Nitridant flux through a 3 nm oxide during low-pressure NH₃ annealing

PROBLEM

A silicon wafer carries a uniform SiO₂ film of thickness L = 3 nm. It is annealed for t = 600 s at T = 1200 K in NH₃ at a partial pressure p = 1000 Pa. The model follows one mobile, NH₃-derived species, called the nitridant. It diffuses through the oxide, is captured irreversibly in the bulk by a first-order reaction, and is consumed at the Si–SiO₂ interface by another first-order reaction.

Data of the model (all four values are assumed):

Partition coefficient, s = Cs/n: 0.1
Diffusivity, D: 10⁻¹¹ cm²/s
Bulk capture length, l: 2 nm
Interface rate constant, k: 10⁻⁴ cm/s

Here n is the number density of NH₃ in the gas and Cs is the nitridant concentration just inside the oxide surface. The capture length is defined by l = √(D/κ), where κ is the bulk capture rate constant.

Premises: the gas is ideal; Cs keeps its value throughout the anneal; D, κ, k and L are constant; transport is one-dimensional and steady for the whole time t.

(a) Derive the nitridant flux J(L) that reaches the interface.
(b) Calculate J(L) and the number of nitridants consumed per unit interface area during the anneal.
(c) Find the fraction of the entering nitridants that reaches the interface, and check the particle balance.
(d) By what factor does bulk capture change the interface flux?
(e) At what oxide thickness would the interface flux be half that of part (b), all other data being unchanged?

SOLUTION

(a) Interface flux

Let x run from the gas-side surface, x = 0, to the interface, x = L. Flux is positive towards the silicon. Fick's law gives

J(x) = −D dC/dx.

In a steady state, the flux lost between x and x + dx equals the capture rate per unit area in that layer:

J(x) − J(x + dx) = κC dx, hence D d²C/dx² = κC.

Division by D and use of l² = D/κ give

d²C/dx² = C/l².

The general solution, written in terms of the distance from the interface, is

C(x) = A cosh[(L − x)/l] + B sinh[(L − x)/l].

Boundary condition at the interface: the arriving flux equals the reaction rate, J(L) = kC(L). Since C(L) = A and dC/dx = −B/l at x = L,

DB/l = kA, so B = βA with β = kl/D.

Boundary condition at the surface: C(0) = Cs. With λ = L/l this reads

Cs = AM, where M = cosh λ + β sinh λ.

Therefore A = Cs/M, and the interface flux is

J(L) = kA = k Cs / [cosh(L/l) + (kl/D) sinh(L/l)].

Units: β has the unit (cm/s)(cm)/(cm²/s) = 1, so M is a pure number. The product k Cs has the unit (cm/s)(cm⁻³) = cm⁻² s⁻¹, as a particle flux must.

(b) Numerical flux and interface dose

Gas density:

n = p/(k_B T) = (1000 Pa)/[(1.381 × 10⁻²³ J/K)(1200 K)] = 6.04 × 10¹⁶ cm⁻³.

Surface concentration:

Cs = sn = 0.1 × 6.04 × 10¹⁶ cm⁻³ = 6.04 × 10¹⁵ cm⁻³.

Dimensionless groups, with l = 2 nm = 2.00 × 10⁻⁷ cm:

λ = (3 nm)/(2 nm) = 1.50
β = (10⁻⁴ cm/s)(2.00 × 10⁻⁷ cm)/(10⁻¹¹ cm²/s) = 2

Denominator:

M = cosh λ + β sinh λ = 2.352 + 2 × 2.129 = 6.611.

Interface flux:

J(L) = (10⁻⁴ cm/s)(6.04 × 10¹⁵ cm⁻³)/6.611 = 9.13 × 10¹⁰ cm⁻² s⁻¹.

Because the flux is steady, the number consumed per unit area is

N = J(L)t = (9.13 × 10¹⁰ cm⁻² s⁻¹)(600 s) = 5.48 × 10¹³ cm⁻².

(c) Fraction transmitted and particle balance

Differentiating the concentration profile at x = 0 gives the entering flux:

J(0) = (D Cs/l)(sinh λ + β cosh λ)/M = 3.12 × 10¹¹ cm⁻² s⁻¹.

Since k = βD/l, the fraction reaching the interface is

f = J(L)/J(0) = β/(sinh λ + β cosh λ) = 0.293.

Thus 29.3 % of the entering nitridants reach the interface, and the other 70.7 % are captured in the oxide.

The balance can be checked by integrating the capture rate over the film. The rate constant is

κ = D/l² = (10⁻¹¹ cm²/s)/(2.00 × 10⁻⁷ cm)² = 250 s⁻¹.

The total capture rate per unit area is

κ ∫₀ᴸ C dx = (D Cs/l)[sinh λ + β(cosh λ − 1)]/M = 2.21 × 10¹¹ cm⁻² s⁻¹.

The bracket is the one in J(0) less β, and βD Cs/(lM) is J(L). The capture rate therefore equals J(0) − J(L), as particle conservation requires.

(d) Effect of bulk capture

Without capture, κ → 0 and l → ∞ at fixed D, k and L. Then cosh(L/l) → 1 and l sinh(L/l) → L, so

J₀(L) = k Cs/(1 + kL/D).

Here J₀(L) denotes the interface flux without capture. The group in the denominator is

kL/D = (10⁻⁴ cm/s)(3.00 × 10⁻⁷ cm)/(10⁻¹¹ cm²/s) = 3,

which gives

J₀(L) = 1.51 × 10¹¹ cm⁻² s⁻¹.

The required factor is

J(L)/J₀(L) = (1 + kL/D)/M = 0.605.

It is less than 1 for every finite l and positive L, because cosh(L/l) > 1 and l sinh(L/l) > L make M greater than 1 + kL/D.

(e) Thickness for half the flux

The numerator k Cs does not depend on thickness, so halving the flux means doubling the denominator. Let L′ be the new thickness and λ′ = L′/l. Then

cosh λ′ + β sinh λ′ = 2M.

Put u = exp(λ′). Writing the hyperbolic functions as exponentials and multiplying by 2u gives

(1 + β)u² − 4Mu + (1 − β) = 0.

The product of the two roots is (1 − β)/(1 + β). It is negative because β > 1, so there is one positive root:

u = [2M + √(4M² + β² − 1)]/(1 + β) = 8.85.

Hence

λ′ = ln u = 2.18
L′ = lλ′ = (2 nm)(2.18) = 4.36 nm.

In this model, an increase in thickness of 1.36 nm halves the nitridant flux at the interface.

With bulk capture, the interface flux falls below the capture-free flux by a factor that grows with oxide thickness, and it drops by half between the marked thicknesses of 3 nm and 4.36 nm. The curves show J(L) and J₀(L) against L on a logarithmic flux axis, for T = 1200 K, p = 1000 Pa, s = 0.1, D = 10⁻¹¹ cm²/s and k = 10⁻⁴ cm/s, with l = 2 nm where capture is included.

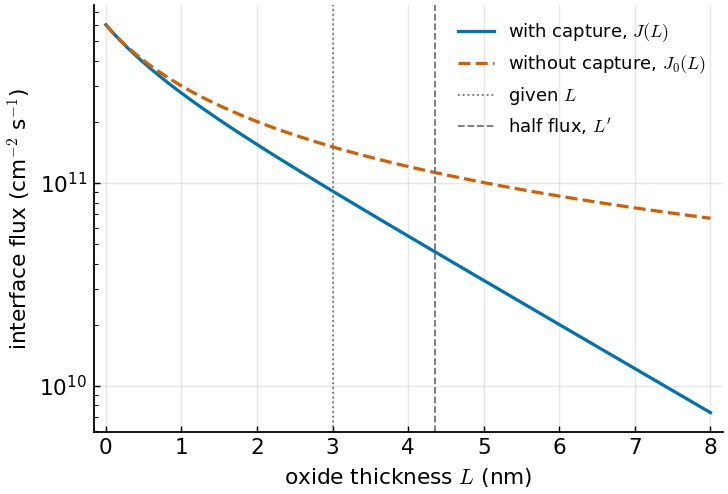

